Dear colleague,

An arsenic ion of charge $qe$ that crosses a potential difference $U$ gains the energy $qeU$, so As$^{4+}$ gains four times as much as As$^{+}$ in the same accelerating gap. The price is paid in the ion source, where each further charge must be won before the ion is lost. This letter derives the ratios of the densities of As$^{+}$ to As$^{4+}$ in the discharge, and from them the ratio of the beam currents.

\section*{Premises and notation}

Let $n_q$ be the density of As$^{q+}$, averaged over the discharge volume $V$, and let $n_e$ be the electron density. I assume the following.

\begin{enumerate}
\item The electron density and the electron speed distribution $f(v)$ are uniform in $V$ and constant in time. The distribution is normalised, $\int_0^\infty f(v)\,dv=1$. The ions are treated as being at rest when their speed relative to the electrons is needed.
\item An electron collision removes one electron from the ion at a time. All ions of charge $q$ share one cross-section $\sigma_q(v)$ for the step from $q$ to $q+1$.
\item For $q\ge 2$, As$^{q+}$ is formed from As$^{(q-1)+}$ alone. There is no recombination in the volume and no charge exchange. An ion that reaches a wall does not come back as an ion.
\item Each ion of charge $q$ has the probability $dt/\tau_q$ of leaving the volume during $dt$, whatever its position and age. The loss time $\tau_q$ covers both the walls and the extraction slit.
\item The source runs steadily, so every $n_q$ is constant in time.
\end{enumerate}

The index convention matters: $K_q$ denotes the rate coefficient that takes charge $q$ to charge $q+1$. To obtain it, consider one ion at rest. Electrons with speeds between $v$ and $v+dv$ strike a unit area facing them at the rate $n_e v f(v)\,dv$ when they are counted over all directions of arrival, each direction with its own facing area. The ion presents the area $\sigma_q(v)$ to each direction, so its ionisation probability per unit time is
\begin{equation}
\int_0^\infty n_e\,\sigma_q(v)\,v\,f(v)\,dv=n_eK_q,
\qquad
K_q=\int_0^\infty \sigma_q(v)\,v\,f(v)\,dv .
\label{eq:rate}
\end{equation}

\section*{The balance for one charge state}

The volume holds $Vn_q$ ions of charge $q$. Three processes change this number. Ionisation of the charge state below adds $Vn_eK_{q-1}n_{q-1}$ ions per unit time. Ionisation to the charge state above removes $Vn_eK_qn_q$, and transport out of the volume removes $Vn_q/\tau_q$. After division by $V$, for $q\ge2$,
\begin{equation}
\frac{dn_q}{dt}=n_eK_{q-1}n_{q-1}-n_eK_qn_q-\frac{n_q}{\tau_q}.
\label{eq:balance}
\end{equation}
By premise 5 the left side is zero. Multiplication by $\tau_q$ and collection of the terms in $n_q$ give
\begin{equation}
n_eK_{q-1}\tau_q\,n_{q-1}=\left(1+n_eK_q\tau_q\right)n_q .
\label{eq:collected}
\end{equation}
The bracket is positive, so we may divide by it. With $n_{q-1}>0$ the result is
\begin{equation}
r_q\equiv\frac{n_q}{n_{q-1}}
=\frac{n_eK_{q-1}\tau_q}{1+n_eK_q\tau_q},
\qquad q\ge2 .
\label{eq:ratio}
\end{equation}
The numerator holds the coefficient that feeds charge $q$, and the denominator holds the one that depletes it. The loss time in both places is that of charge $q$, because both outward processes act on this charge state. The way in which As$^{+}$ itself is formed does not enter for $q\ge2$.

\section*{The same result from the life of an ion}

The result can be checked by following ions after they have reached charge $q$. Let $S_q(t)$ be the probability that such an ion is still in the volume with the same charge after a time $t$. The two removal probabilities per unit time add, so
\begin{equation}
\frac{dS_q}{dt}=-\left(n_eK_q+\frac1{\tau_q}\right)S_q,
\qquad S_q(0)=1,
\label{eq:survival}
\end{equation}
and therefore
\begin{equation}
S_q(t)=\exp\left[-\left(n_eK_q+\frac1{\tau_q}\right)t\right].
\label{eq:exponential}
\end{equation}
The ions present now entered charge $q$ at all earlier times, at the constant rate $n_eK_{q-1}n_{q-1}$ per unit volume. Those that entered a time $t$ ago count with the weight $S_q(t)$. Hence
\begin{equation}
n_q=n_eK_{q-1}n_{q-1}\int_0^\infty S_q(t)\,dt
=n_eK_{q-1}n_{q-1}\,\frac{\tau_q}{1+n_eK_q\tau_q},
\label{eq:dwell}
\end{equation}
which is Eq.~(\ref{eq:ratio}) again. The last fraction is the mean time spent in charge $q$. It is shorter than $\tau_q$ whenever $K_q>0$, since further ionisation competes with transport.

\section*{What a denser plasma does}

Keep all rate coefficients and loss times fixed and vary $n_e$. Differentiation of Eq.~(\ref{eq:ratio}) gives
\begin{equation}
\frac{dr_q}{dn_e}=\frac{K_{q-1}\tau_q}{\left(1+n_eK_q\tau_q\right)^2}>0 ,
\label{eq:slope}
\end{equation}
so each ratio rises with the electron density. Its two limiting forms are
\begin{equation}
r_q\to n_eK_{q-1}\tau_q\quad(n_eK_q\tau_q\to0),
\qquad
r_q\to\frac{K_{q-1}}{K_q}\quad(n_eK_q\tau_q\to\infty).
\label{eq:limits}
\end{equation}
In the first limit transport is the main loss from charge $q$. In the second it is ionisation, and the loss time drops out.

\section*{From As$^{+}$ to As$^{4+}$}

The ratio of the end densities is the product of the three steps:
\begin{equation}
R_4\equiv\frac{n_4}{n_1}=r_2r_3r_4
=\frac{n_e^3K_1K_2K_3\,\tau_2\tau_3\tau_4}
{(1+n_eK_2\tau_2)(1+n_eK_3\tau_3)(1+n_eK_4\tau_4)} .
\label{eq:product}
\end{equation}
The coefficient $K_4$ belongs here even if As$^{5+}$ is of no interest, because the step to As$^{5+}$ removes As$^{4+}$.

To see how strongly $R_4$ responds to the plasma density, take its logarithm. The numerator contributes $3\ln n_e$. Each denominator factor contributes $-\ln(1+n_eK_q\tau_q)$, whose derivative with respect to $\ln n_e$ is $-n_eK_q\tau_q/(1+n_eK_q\tau_q)$. Writing the 3 as one unit per step, we find
\begin{equation}
s\equiv\frac{d\ln R_4}{d\ln n_e}
=\sum_{q=2}^{4}\frac{1}{1+n_eK_q\tau_q}.
\label{eq:sensitivity}
\end{equation}
For positive $n_e$, $K_q$ and $\tau_q$ this exponent lies between 0 and 3. A small relative change $\delta$ in $n_e$ changes $R_4$ by the relative amount $s\delta$, to first order in $\delta$.

\section*{From densities to beam currents}

Your Faraday cup measures currents, and one more premise connects them to the densities. Of the ions that leave the volume, let a fraction $g$ pass the slit and reach the cup with their charge unchanged, and let $g$ be the same for all four charge states. Ions of charge $q$ leave at the rate $Vn_q/\tau_q$ and carry the charge $qe$ each, so the electrical current is
\begin{equation}
I_q=qe\,g\,\frac{Vn_q}{\tau_q}.
\label{eq:current}
\end{equation}
The common factors cancel in the ratio to the As$^{+}$ current:
\begin{equation}
\frac{I_q}{I_1}=q\,\frac{\tau_1}{\tau_q}\,\frac{n_q}{n_1}.
\label{eq:currentratio}
\end{equation}
For As$^{4+}$, insertion of Eq.~(\ref{eq:product}) gives
\begin{equation}
\frac{I_4}{I_1}
=\frac{4\,n_e^3K_1K_2K_3\,\tau_1\tau_2\tau_3}
{(1+n_eK_2\tau_2)(1+n_eK_3\tau_3)(1+n_eK_4\tau_4)} .
\label{eq:final}
\end{equation}
The loss times in the numerator are now those of the three charge states that must be ionised on the way up. The time $\tau_4$ remains in the denominator alone. With everything else fixed, a longer $\tau_4$ thus raises the density ratio $n_4/n_1$ but lowers the current ratio $I_4/I_1$: the As$^{4+}$ ions stay longer, and more of them become As$^{5+}$ before they can leave.

Eq.~(\ref{eq:final}) can also be checked by probabilities. An ion in charge $q$ is ionised before it leaves with the probability
\begin{equation}
p_q=\int_0^\infty n_eK_qS_q(t)\,dt
=\frac{n_eK_q\tau_q}{1+n_eK_q\tau_q}.
\label{eq:probability}
\end{equation}
Of the ions that start as As$^{+}$, the fraction $1-p_1$ leaves as As$^{+}$ and the fraction $p_1p_2p_3(1-p_4)$ leaves as As$^{4+}$. The current ratio is therefore
\begin{equation}
\frac{I_4}{I_1}=4\,\frac{p_1p_2p_3(1-p_4)}{1-p_1}.
\label{eq:probratio}
\end{equation}
Since $p_1/(1-p_1)=n_eK_1\tau_1$ and $1-p_4=1/(1+n_eK_4\tau_4)$, this reproduces Eq.~(\ref{eq:final}).

\section*{A numerical illustration}

Take a model arsenic source for a high-energy implanter, with an assumed electron density of 3.0 × 10¹² cm$^{-3}$. The rate coefficients and loss times in this table are also assumed:

\begin{center}
\begin{tabular}{ccc}
\hline
$q$ & $K_q$ (cm$^3$/s) & $\tau_q$ (s)\\
\hline
1 & 2.0 × 10⁻⁸ & 1.0 × 10⁻⁵\\
2 & 7.0 × 10⁻⁹ & 8.0 × 10⁻⁶\\
3 & 1.5 × 10⁻⁹ & 7.0 × 10⁻⁶\\
4 & 6.0 × 10⁻¹⁰ & 6.0 × 10⁻⁶\\
\hline
\end{tabular}
\end{center}

Let the As$^{+}$ current at the cup be 10 mA, a value chosen for the exercise. All four currents refer to the same source settings, with the analysing magnet tuned to one charge state after another. Eqs.~(\ref{eq:ratio}) and (\ref{eq:currentratio}) then give:

\begin{center}
\begin{tabular}{cccc}
\hline
$q$ & $n_q/n_{q-1}$ & $n_q/n_1$ (\%) & $I_q$ (mA)\\
\hline
2 & 0.411 & 41.1 & 10.3\\
3 & 0.143 & 5.86 & 2.51\\
4 & 0.0267 & 0.156 & 0.104\\
\hline
\end{tabular}
\end{center}

If the three denominators in Eq.~(\ref{eq:product}) were replaced by 1, the As$^{4+}$ density ratio would come out too large by a factor of 1.22. The exponent of Eq.~(\ref{eq:sensitivity}) is $s=$ 2.81, so at fixed rate coefficients and loss times the density ratio $n_4/n_1$ responds to a small change in plasma density almost as its third power.

The density ratio $n_4/n_1$ is plotted against the electron density, with all rate coefficients and loss times held at the values assumed for the model source. At the model density of 3.0 × 10¹² cm$^{-3}$ the full result still lies close to the cubic law obtained by setting the three denominators to 1. In a denser plasma it falls far below that law and bends towards the limit $K_1/K_4=$ 33.3, which follows from Eq.~(\ref{eq:limits}).

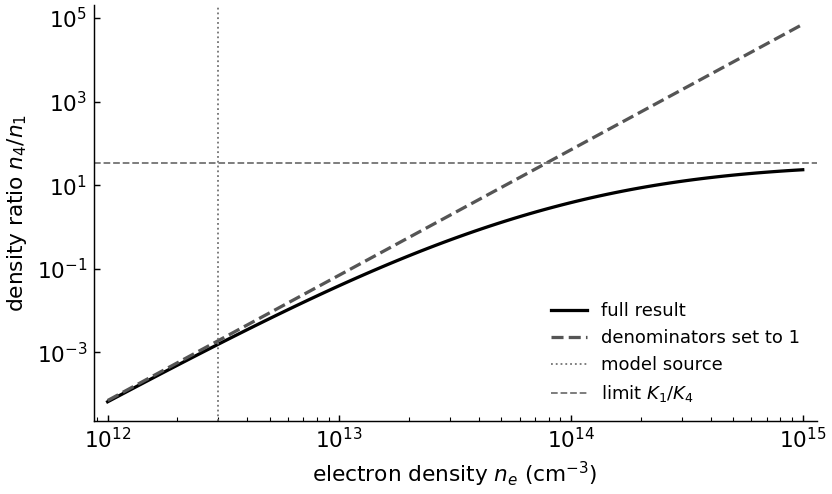

For the dose, the number of ions counts rather than their charge. Each As$^{4+}$ ion carries $4e$, so the electrical current of 104 $\mu$A delivers as many ions per second as a singly charged beam of 26.1 $\mu$A. These figures belong to the model source and its assumed parameters.

Yours sincerely,\\
Your colleague in theory